## The Barnett effect as a rotating-frame field

A rotating body acts on the magnetic moments inside it like a magnetic field $\mathbf B_\Omega=\boldsymbol\Omega/\gamma$. The derivation below obtains this field from the Schrödinger equation in the rotating frame, finds the magnetisation it produces, relates that magnetisation to the Einstein–de Haas effect, and applies the same field to nuclear resonance with a coil that turns with the sample.

### Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The body turns with constant angular velocity $\boldsymbol\Omega=\Omega\,\hat{\mathbf z}$, where $\Omega>0$ means a right-handed turn about $+z$. The field at the moments is $\mathbf B=B\,\hat{\mathbf z}$, parallel or antiparallel to the rotation axis, and has the same value with and without rotation.

There are $n$ independent moments per volume. Each belongs to one multiplet of angular momentum quantum number $j>0$, and its moment is

$$\boldsymbol\mu=\gamma\,\mathbf J ,$$

where $\mathbf J$ has the dimension of action and $\gamma\neq0$ carries a sign. For an electronic moment with magnetomechanical factor $g'>0$,

$$\gamma=-\frac{g'e}{2m},$$

with $m$ the electron mass. The surroundings are taken as isotropic within the multiplet, so that, up to a constant, the Hamiltonian in the laboratory is

$$H=-\gamma B J_z .$$

### The Hamiltonian in the rotating frame

The operator that turns a state through the angle $\Omega t$ about $+z$ is

$$U(t)=e^{-i\Omega tJ_z/\hbar}.$$

A state $|\psi\rangle$ in the laboratory is described in the rotating frame by $|\psi'\rangle=U^\dagger|\psi\rangle$. Inserting $|\psi\rangle=U|\psi'\rangle$ into $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$ gives

$$i\hbar\,\dot U|\psi'\rangle+i\hbar\,U\,\partial_t|\psi'\rangle=HU|\psi'\rangle .$$

Multiplication by $U^\dagger$ from the left yields

$$i\hbar\,\partial_t|\psi'\rangle=\left(U^\dagger HU-i\hbar\,U^\dagger\dot U\right)|\psi'\rangle .$$

Since $\dot U=-(i\Omega/\hbar)J_zU$ and $U$ commutes with $J_z$, the second term is $-i\hbar\,U^\dagger\dot U=-\Omega J_z$. The Hamiltonian $H=-\gamma BJ_z$ also commutes with $U$, so $U^\dagger HU=H$. Therefore

$$H'=H-\boldsymbol\Omega\cdot\mathbf J=-\gamma J_z\left(B+\frac{\Omega}{\gamma}\right).$$

The rotation thus enters as a Zeeman term with the field

$$\boxed{\;\mathbf B_\Omega=\frac{\boldsymbol\Omega}{\gamma}\;}$$

For electronic moments this is

$$\mathbf B_\Omega=-\frac{2m}{g'e}\,\boldsymbol\Omega ,$$

a field of size $2m|\Omega|/(g'e)$ that points against $\boldsymbol\Omega$.

### Thermal equilibrium in a rotating body

The moment exchanges energy and angular momentum with the rest of the body, which acts as a bath. Let the bath have moment of inertia $\Theta$ about $z$ and an entropy $S_b(\mathcal U)$ that depends on its internal energy $\mathcal U$, which is its total energy less its rotational energy. The total energy $E$ and the total angular momentum $L$ of moment and bath are conserved.

The operators $H$ and $J_z$ have common eigenstates. When the moment is in one of them, with energy $\varepsilon$ and angular momentum $\hbar m_j$, the internal energy of the bath is

$$\mathcal U=E-\varepsilon-\frac{(L-\hbar m_j)^2}{2\Theta}
=\mathcal U_0-\varepsilon+\Omega\hbar m_j-\frac{\hbar^2m_j^2}{2\Theta},$$

with $\mathcal U_0=E-L^2/(2\Theta)$ and $\Omega=L/\Theta$.

Now let the bath grow at fixed $\Omega$ and fixed temperature $T$. The last term vanishes as $\Theta\to\infty$. In the expansion of $S_b$ about $\mathcal U_0$ the first derivative is $1/T$. The second derivative is $-1/(T^2C)$, where $C$ is the heat capacity of the bath, and it vanishes as $C\to\infty$. The probability of the state is proportional to the number of bath states, $e^{S_b/k_B}$, hence

$$p\propto\exp\left(-\frac{\varepsilon-\hbar\Omega m_j}{k_BT}\right).$$

This is the Boltzmann distribution of $H'$. The field $\mathbf B_\Omega$ therefore governs thermal populations as well as the motion of the states.

### The Barnett magnetisation

With $\varepsilon=-\gamma B\hbar m_j$ the mean angular momentum is

$$\langle J_z\rangle=\hbar\,\frac{\sum_{m_j}m_j\,e^{m_jx}}{\sum_{m_j}e^{m_jx}},\qquad
x=\frac{\hbar(\gamma B+\Omega)}{k_BT}=\frac{\hbar\gamma(B+B_\Omega)}{k_BT},$$

where $m_j$ runs from $-j$ to $j$ in unit steps. The magnetisation $M=n\gamma\langle J_z\rangle$ depends on $B$ and $\Omega$ through the sum $B+B_\Omega$.

For $j|x|\ll1$ the exponentials are expanded to first order in $x$. The sum of $m_j$ over the multiplet is zero. The sum of $m_j^2$ is one third of the trace of $\mathbf J^2/\hbar^2$, because the three components of $\mathbf J$ contribute equally:

$$\sum_{m_j}m_j^2=\frac{(2j+1)\,j(j+1)}{3}.$$

Division by the $2j+1$ states gives $\langle J_z\rangle=\hbar x\,j(j+1)/3$, and so

$$M=\frac{\chi}{\mu_0}\,(B+B_\Omega),\qquad
\chi=\mu_0\left(\frac{\partial M}{\partial B}\right)_{\Omega}=\frac{\mu_0n\gamma^2\hbar^2j(j+1)}{3k_BT}.$$

Here $\chi$ is defined with the field $B$ that acts on the moments. At $B=0$ the rotation alone produces

$$\boxed{\;\mathbf M=\frac{\chi}{\mu_0}\,\mathbf B_\Omega=\frac{\chi}{\mu_0\gamma}\,\boldsymbol\Omega\;}$$

Because $\chi>0$, the magnetisation has the direction of $\boldsymbol\Omega$ for $\gamma>0$ and the opposite direction for $\gamma<0$. The angular momentum density $\mathbf M/\gamma=\chi\boldsymbol\Omega/(\mu_0\gamma^2)$ is parallel to $\boldsymbol\Omega$ for either sign. In a body with electronic moments, the angular momenta align with the rotation and the magnetisation points against it.

### Reciprocity with the Einstein–de Haas effect

The link between the two effects does not require $\boldsymbol\mu$ to be proportional to $\mathbf J$. Let each independent unit have a finite number of states and the Hamiltonian $H=H_0-\mu_zB$, with $H_0$ and $\mu_z$ both commuting with the total $J_z$ of the unit. Two isotropically coupled spins with different gyromagnetic ratios are an example. The operators $H$ and $J_z$ again have common eigenstates, so the bath argument applies, and the free energy per volume is

$$f(B,\Omega)=-nk_BT\ln\operatorname{Tr}e^{X},\qquad
X=-\frac{H_0-\mu_zB-\Omega J_z}{k_BT}.$$

For a parameter $\lambda$, differentiating each power in the series of $e^X$ and using the cyclic property of the trace gives

$$\frac{\partial}{\partial\lambda}\operatorname{Tr}e^X=\operatorname{Tr}\left(\frac{\partial X}{\partial\lambda}\,e^X\right),$$

even where $\partial X/\partial\lambda$ does not commute with $X$. With $\lambda=B$ and $\lambda=\Omega$ it follows that

$$\left(\frac{\partial f}{\partial B}\right)_\Omega=-n\langle\mu_z\rangle=-M,\qquad
\left(\frac{\partial f}{\partial\Omega}\right)_B=-n\langle J_z\rangle=-\mathcal J ,$$

where $\mathcal J$ is the density of angular momentum. Since $f$ is a smooth function of $B$ and $\Omega$, its mixed second derivatives are equal:

$$\boxed{\;\left(\frac{\partial M}{\partial\Omega}\right)_{B}=\left(\frac{\partial\mathcal J}{\partial B}\right)_{\Omega}\;}$$

Both derivatives are taken at constant temperature. The left side is the Barnett response. The right side is the angular momentum that a field gives to the moments. If no external torque acts about $z$, the rest of the body takes up the opposite amount, which is the Einstein–de Haas effect.

For a single multiplet, $\mathcal J=M/\gamma$, and the right side becomes $\chi/(\mu_0\gamma)$. This is the coefficient found above for the Barnett magnetisation.

### Resonance with a co-rotating coil

Consider nuclear moments with $\mathbf J$ the nuclear spin, in a static field $B_0$ along $z$. A coil fixed to the rotating sample produces an oscillating field $B_c\cos\omega t$ along a transverse axis $x'$ of the sample. In the laboratory the spin component along this axis is

$$UJ_xU^\dagger=J_x\cos\Omega t+J_y\sin\Omega t .$$

The transformation to the rotating frame turns it back into $J_x$. The full Hamiltonian there is

$$H'=-(\gamma B_0+\Omega)J_z-\gamma B_cJ_x\cos\omega t .$$

The levels of its static part are spaced by $\hbar|\gamma B_0+\Omega|$, and $J_x$ connects neighbouring levels. To first order in $B_c$ the resonance therefore lies at

$$\omega_{\rm co}=|\gamma B_0+\Omega|=|\gamma|\,|B_0+B_\Omega| .$$

For a coil at rest in the laboratory, the static Hamiltonian is $-\gamma B_0J_z$ and the resonance lies at $|\gamma B_0|$. For $|\Omega|<|\gamma B_0|$ the frequency $\nu=\omega/2\pi$ read with the co-rotating coil differs from that value by

$$\Delta\nu=\operatorname{sgn}(\gamma B_0)\,\frac{\Omega}{2\pi}.$$

The signal after a pulse confirms the sign. In the laboratory $\dot{\mathbf J}=\gamma\,\mathbf J\times\mathbf B$ holds for the mean spin, so a transverse spin of length $J_\perp$ that starts along $x$ has the components

$$J_\perp(\cos\gamma B_0t,\,-\sin\gamma B_0t).$$

Its projection on the turning coil axis $(\cos\Omega t,\sin\Omega t)$ is

$$J_\perp(\cos\gamma B_0t\cos\Omega t-\sin\gamma B_0t\sin\Omega t)=J_\perp\cos\left[(\gamma B_0+\Omega)t\right].$$

As long as $|\Omega|<|\gamma B_0|$, the size of the shift is the rotation frequency whatever the value of $|\gamma|$, and its sign gives the sign of $\gamma$ when the directions of $\boldsymbol\Omega$ and the static field are known. Expressed as a field, the same shift is $B_\Omega=\Omega/\gamma$.

### Numerical illustration: $^{115}$In in InP

InP is compiled with the zinc blende structure (Wing 2021). The indium site in this structure has twofold axes along the cube edges and threefold axes along the body diagonals. The twofold axes remove the off-diagonal elements of the electric-field-gradient tensor, and the threefold axes make its diagonal elements equal. Its traceless part, which couples to the nuclear quadrupole moment, is therefore zero. The crystal is taken to turn as a rigid, unstrained body, so this part stays zero during the rotation. The model leaves out electric terms of higher rank, couplings between nuclei and hyperfine fields, so the isotropic Hamiltonian used above applies.

The model nucleus that stands for $^{115}$In has an assumed spin $j=9/2$ and an assumed positive gyromagnetic ratio with $\gamma/2\pi=$ 9.4 MHz/T. The assumed density of these nuclei is 2 × 10²⁸ m$^{-3}$. The sample and its coil turn at 10000 revolutions per second, with $\boldsymbol\Omega$ parallel to a field of 7 T, at a temperature of 300 K.

The rotation acts on the model nucleus as the field

$$B_\Omega=\frac{\Omega}{\gamma},$$

which is 1.06 mT, parallel to $\boldsymbol\Omega$. A coil at rest finds the resonance at 65.800 MHz, and the co-rotating coil finds it at 65.810 MHz. The shift is $\Delta\nu=+$10.0 kHz, equal to the rotation frequency.

Towards weak static fields the resonance found with the co-rotating coil levels off at the rotation frequency, while that of the coil at rest keeps falling in proportion to $B_0$. The curves show both frequencies for the model nucleus, with $\boldsymbol\Omega$ parallel to the static field and the rotation held at 10000 revolutions per second. At the marked field $B_0=B_\Omega$ the co-rotating coil reads twice the frequency of the coil at rest, and far above it the two curves merge on the logarithmic scale.

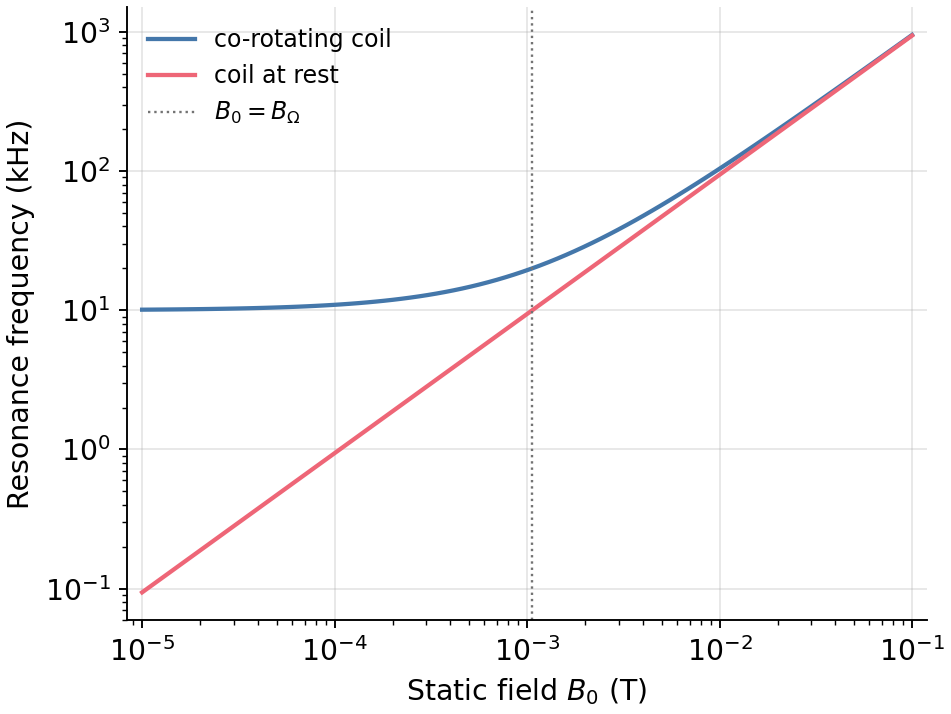

With both fields present, $jx=$ 4.74 × 10⁻⁵, so the linear formula for the magnetisation applies. It gives $\chi=$ 1.94 × 10⁻⁹ for the nuclear moments, and the rotation adds

$$M=\frac{\chi B_\Omega}{\mu_0},$$

which is 1.64 × 10⁻⁶ A/m along $\boldsymbol\Omega$. An electronic moment with an assumed $g'=$ 2 in the same rotating body would experience $B_\Omega=$ −0.357 μT, where the minus sign means a field against $\boldsymbol\Omega$.